Ion transmission to a trench floor

1. Setting and result

Coordinates: x across the trench, y along it, z downward. Walls at x = ±w/2, mouth at z = 0, floor at z = L. Aspect ratio A = L/w. The slope of an ion is its lateral-to-vertical velocity ratio s = v_x/v_z, with v_z > 0.

Premises:

P1. The walls are flat and vertical, the floor is flat, and the trench is unbounded along y.
P2. Ions cross the mouth with a steady, uniform flux Γ₀, counted per unit area of the plane z = 0.
P3. Among the ions that cross the mouth, the slope is independent of the entry point and has the Gaussian density

   p(s) = exp(−s²/(2σ²)) / (σ√(2π)).   (1)

P4. Inside the trench an ion meets no force and no collision.
P5. An ion leaves the count at its first contact with a surface.

Conventions: p is weighted by flux, so p(s) ds is a share of the ions entering per unit time. The width σ is the standard deviation of the single ratio v_x/v_z. Motion along y does not change the distance to either wall, so the problem reduces to the x–z plane.

The transmission T is the fraction of entering ions that reach the floor without touching a wall. With b = w/(σL) = 1/(σA),

   T = erf(b/√2) − √(2/π) [1 − exp(−b²/2)]/b,   (2)

where erf(a) = (2/√π) ∫₀^a exp(−t²) dt. The parameter b is the trench width in units of σL, the root-mean-square sideways drift of free flight over the depth L.

2. Route 1: shadowing of straight rays

Plan: find the open share of the mouth for one slope, then average over slopes.

Step 1. Floor condition. By P4 an ion entering at x₀ follows x = x₀ + sz. This is linear in z, so the path lies between the walls if both of its ends do. The starting point does. The ion therefore reaches the floor when

   −w/2 < x₀ + sL < w/2,   (3)

and meets a wall first when (3) fails.

Step 2. Open share of the mouth. For s ≥ 0, condition (3) admits the entry points −w/2 < x₀ < w/2 − sL. For s < 0 it admits −w/2 + |s|L < x₀ < w/2. Either interval has length w − |s|L, and is empty for |s| ≥ 1/A. By P2 the entry point is uniform over the width w, so the transmitted fraction at slope s is the triangle function

   f(s) = max(0, 1 − A|s|).   (4)

Step 3. Average. By P3 the same slope density holds at every entry point. Hence

   T = ∫ f(s) p(s) ds.   (5)

Integrals without limits run over the whole real line. Both f and p are even, so T is twice the integral from 0 to 1/A. Put t = s/σ. The upper limit becomes b, and As becomes t/b:

   T = √(2/π) ∫₀^b (1 − t/b) exp(−t²/2) dt.   (6)

Step 4. Integrate. The two pieces are

   √(2/π) ∫₀^b exp(−t²/2) dt = erf(b/√2),

   ∫₀^b t exp(−t²/2) dt = 1 − exp(−b²/2).

Multiply the second by √(2/π)/b and subtract it from the first. This gives (2).

Each term of (2) counts a group of ions. The first is the fraction inside the acceptance range |s| < 1/A. The second is the fraction that lies inside this range but enters too close to the wall toward which it moves.

3. Route 2: transport equation in Fourier space

Plan: propagate the whole beam to depth L mode by mode, project it on the floor, and obtain T from a differential equation in b.

Step 1. Transport equation. Let F(x, s, z) ds be the downward flux carried by slopes between s and s + ds. The same ions carry a sideways flux sF ds. By P4 no ion changes its slope, so steady conservation of ions reads

   ∂F/∂z + s ∂F/∂x = 0.   (7)

At the mouth, P2 and P3 give F = Γ₀ p(s). By P5 nothing returns from a wall: F = 0 at x = −w/2 for s > 0, and F = 0 at x = w/2 for s < 0.

Step 2. Remove the walls. Consider instead an opaque plane at z = 0 with a slit of width w and empty space below. Let h(x) = 1 for |x| < w/2 and h(x) = 0 elsewhere. The solution of (7) on the whole x axis is

   F(x, s, z) = Γ₀ p(s) h(x − sz).   (8)

At x = −w/2 with s > 0, the argument of h lies below −w/2, so F = 0. At x = w/2 with s < 0 it lies above w/2, so again F = 0. The slit solution thus meets the wall conditions. These data fix F in the trench, because F is constant along each characteristic x − sz = const, and each characteristic traced upward meets the mouth or a wall. Slit and trench therefore have the same F for |x| < w/2.

Step 3. Transform. Define the transform of g(x) as ∫ g(x) exp(−ikx) dx. The transform of h is

   H(k) = 2 sin(kw/2)/k.

Let Φ(k, s, z) be the transform of F. Equation (7) becomes ∂Φ/∂z = −iksΦ, so

   Φ = Γ₀ H(k) p(s) exp(−iksz).

The total downward flux is Γ(x, z) = ∫ F ds. Its transform contains the characteristic function χ(κ) = ∫ p(s) exp(−iκs) ds, which for the Gaussian (1) is exp(−σ²κ²/2):

   ∫ Φ ds = Γ₀ H(k) χ(kz) = Γ₀ H(k) exp(−σ²k²z²/2).   (9)

Each lateral mode of the beam is damped with depth by its own Gaussian factor.

Step 4. Project on the floor. Per unit trench length, ions enter at the rate Γ₀w and reach the floor at the rate ∫ h(x) Γ(x, L) dx. Both h and Γ are square-integrable, and H is real. Parseval's theorem gives

   T = (1/(2πw)) ∫ H(k)² exp(−σ²k²L²/2) dk.   (10)

Use H² = 2(1 − cos kw)/k² and put q = σLk, so that kw = bq. The integrand is even. Then T = G(b)/b, with

   G(b) = (2/π) ∫₀^∞ [(1 − cos bq)/q²] exp(−q²/2) dq.   (11)

Step 5. Differentiate in b. The first and second derivatives of the integrand are bounded by |b| exp(−q²/2) and exp(−q²/2). Both bounds are integrable, so differentiation under the integral is allowed:

   G′(b) = (2/π) ∫₀^∞ [(sin bq)/q] exp(−q²/2) dq,

   G″(b) = (2/π) ∫₀^∞ cos(bq) exp(−q²/2) dq = √(2/π) exp(−b²/2).   (12)

The last equality is the Gaussian transform of Step 3. The integrands of G and G′ vanish at b = 0, so G(0) = G′(0) = 0.

Step 6. Integrate back. One integration of (12) gives G′(b) = erf(b/√2). A second, by parts, gives

   G(b) = b erf(b/√2) − ∫₀^b t G″(t) dt
        = b erf(b/√2) − √(2/π) [1 − exp(−b²/2)].

Division by b gives (2).

4. Consequences

Monotonicity. On differentiating (2), the two terms √(2/π) exp(−b²/2) cancel and leave

   dT/db = √(2/π) [1 − exp(−b²/2)]/b² > 0.   (13)

So T falls when either σ or A rises, and it depends on them through the product σA.

Sidewalls. Every ion moves downward, so it ends on the floor or on a wall. The fraction 1 − T strikes the sidewalls. Since p is even, each wall takes half.

The fraction still in flight at depth z is (2) with b replaced by w/(σz). Its decrease with depth feeds the two walls. With Γ_wall the flux per unit area of one wall, 2Γ_wall = −Γ₀w dT/dz, and (13) gives

   Γ_wall(z) = Γ₀ (σ/√(2π)) [1 − exp(−w²/(2σ²z²))].   (14)

Direct check: by (8), the slopes present at the wall x = w/2 are 0 < s < w/z. Their sideways flux is Γ₀ ∫₀^(w/z) s p(s) ds, which equals (14).

Deep trench. Insert 1 − t²/2 ≤ exp(−t²/2) ≤ 1 in (6):

   (b/√(2π)) (1 − b²/12) ≤ T ≤ b/√(2π).   (15)

For b → 0 the transmission therefore approaches 1/(√(2π) σA), inversely proportional to the aspect ratio.

Shallow trench. Extend the integral (6) to infinity and correct for the added tail:

   T = 1 − √(2/π)/b + R,   R = √(2/π) ∫_b^∞ (t/b − 1) exp(−t²/2) dt.   (16)

Put t = b + v and use exp(−v²/2) ≤ 1. This gives 0 < R < √(2/π) exp(−b²/2)/b³. For b → ∞ the wall fraction therefore approaches √(2/π) σA.

5. Worked case: O₂⁺ ions

Take a model beam of O₂⁺ ions with an assumed width σ = 0.2, which stands for broadening by collisions above the mouth. The trench has A = 8, so b = 0.625.

The acceptance range |s| < 0.125 holds the fraction 0.4680 of the ions. The second term of (2) removes 0.2265. Hence

   T = 0.2415,   1 − T = 0.7585.

Numerical quadrature of the ray integral (6) gives 0.2415, and that of the Fourier integral (10) gives 0.2415. The bounds (15) are 0.2412 and 0.2493.

The mean flux on the floor is TΓ₀. By (14), the wall flux falls from 0.0798 Γ₀ at the mouth to 0.0142 Γ₀ at the foot.

Other aspect ratios at the same σ:

   A = 2:  b = 2.50,  T = 0.682
   A = 4:  b = 1.25,  T = 0.443
   A = 16:  b = 0.312,  T = 0.124
   A = 32:  b = 0.156,  T = 0.0622

By (13), (15) and (16), T rises steadily from 0 to 1 with b, so T = 1/2 has a single root, b = 1.47. In this model half the ions reach the floor at A = 3.40 for σ = 0.2, or at σ = 0.0850 for A = 8.

6. What each route assumes

Both routes. Both rest on P1–P5, and under these premises (2) holds for every b > 0. By P4 the path is fixed by the entry point and the slope. Mass, charge and speed therefore affect T through σ alone. By P5, T counts direct arrivals, and 1 − T counts first contacts with a wall.

Route 1.
• Straight paths between flat walls (P1, P4) reduce the test of a whole path to the end-point test (3).
• Removal at first contact (P5) makes every ion that fails (3) a loss.
• Uniform entry (P2) turns a length of the mouth into a probability in (4).
• Independence of slope and entry point (P3) permits the average (5).
• The Gaussian form first enters at (6). Equation (5) holds for any normalised slope density.

Route 2.
• Steady flow without forces or collisions (P2, P4) gives (7). It is linear, with coefficients independent of x, so the Fourier modes evolve separately.
• Vertical walls that return nothing (P1, P5) permit the replacement of the trench by a slit. The wall condition empties the slopes that point away from the wall; it does not set the total flux Γ to zero there.
• Uniform entry and independence (P2, P3) give the product form Γ₀ p(s) h(x) at the mouth.
• Equal widths of mouth and floor (P1) put the same factor H twice into (10).
• The Gaussian form first enters through χ in (9). For any normalised slope density, u = kw/2 gives

   T = (1/π) ∫ (sin u/u)² χ(2Au) du.   (17)

Link between the routes. The overlap ∫ h(x) h(x − sL) dx equals w f(s). Parseval's theorem applied to this overlap, followed by the average over s, turns (5) into (17). The routes therefore agree for any slope density.

Role of the Gaussian premise. Take instead the assumed density p(s) = exp(−|s|/s₀)/(2s₀) with s₀ = σ/√2. It has the same variance σ², and χ(κ) = 1/(1 + s₀²κ²). With c = 1/(As₀) = √2 b, equation (5) gives

   T = ∫₀^c (1 − t/c) exp(−t) dt = 1 − [1 − exp(−c)]/c.

For the worked case this is 0.3361, and quadrature of (17) gives 0.3361. The value is larger than the Gaussian result 0.2415. The variance of the slopes thus does not fix the transmission: equation (2) needs the shape stated in P3 as well as its width.

The gap between the transmissions for the two slope densities, plotted against A on logarithmic axes at the same σ = 0.2, widens with depth until both fall as 1/A, with the exponential density above the Gaussian throughout. The Gaussian curve approaches the upper bound 1/(√(2π) σA) of (15) and is already close to it in the worked case, A = 8.

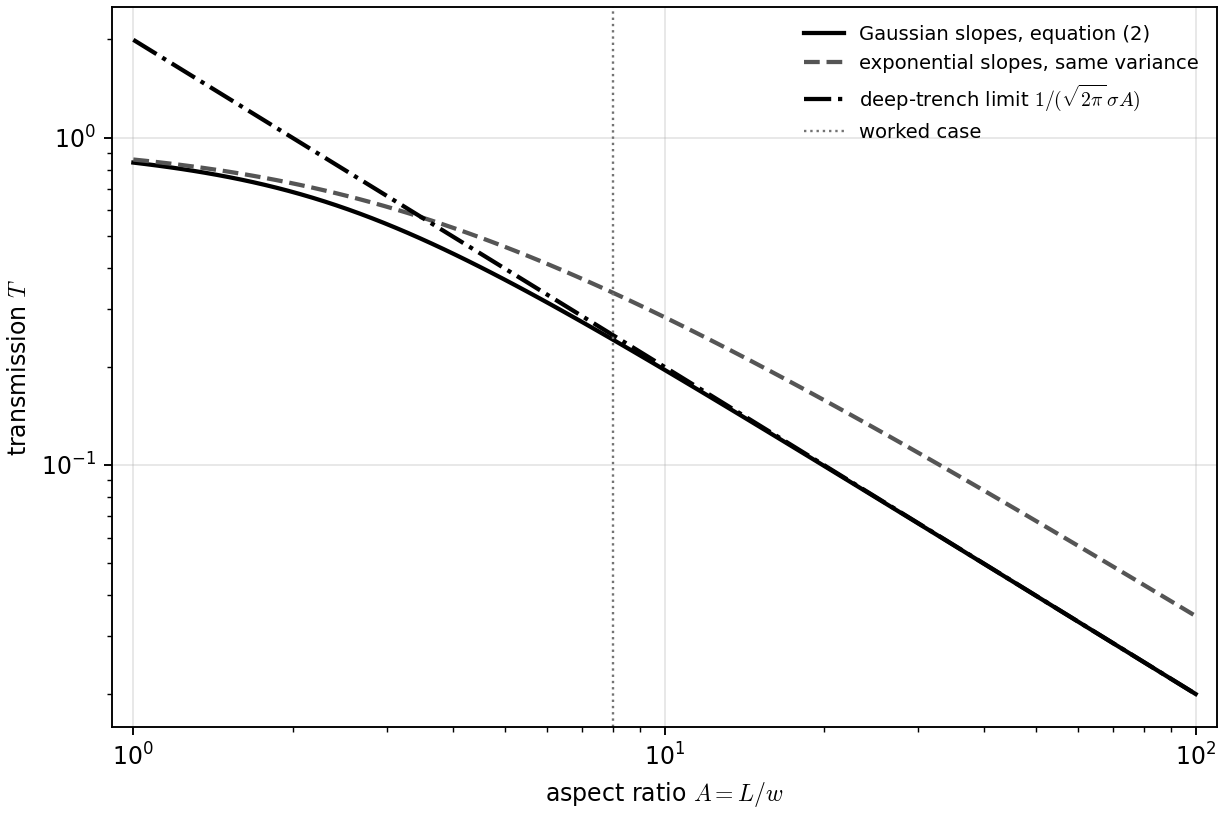

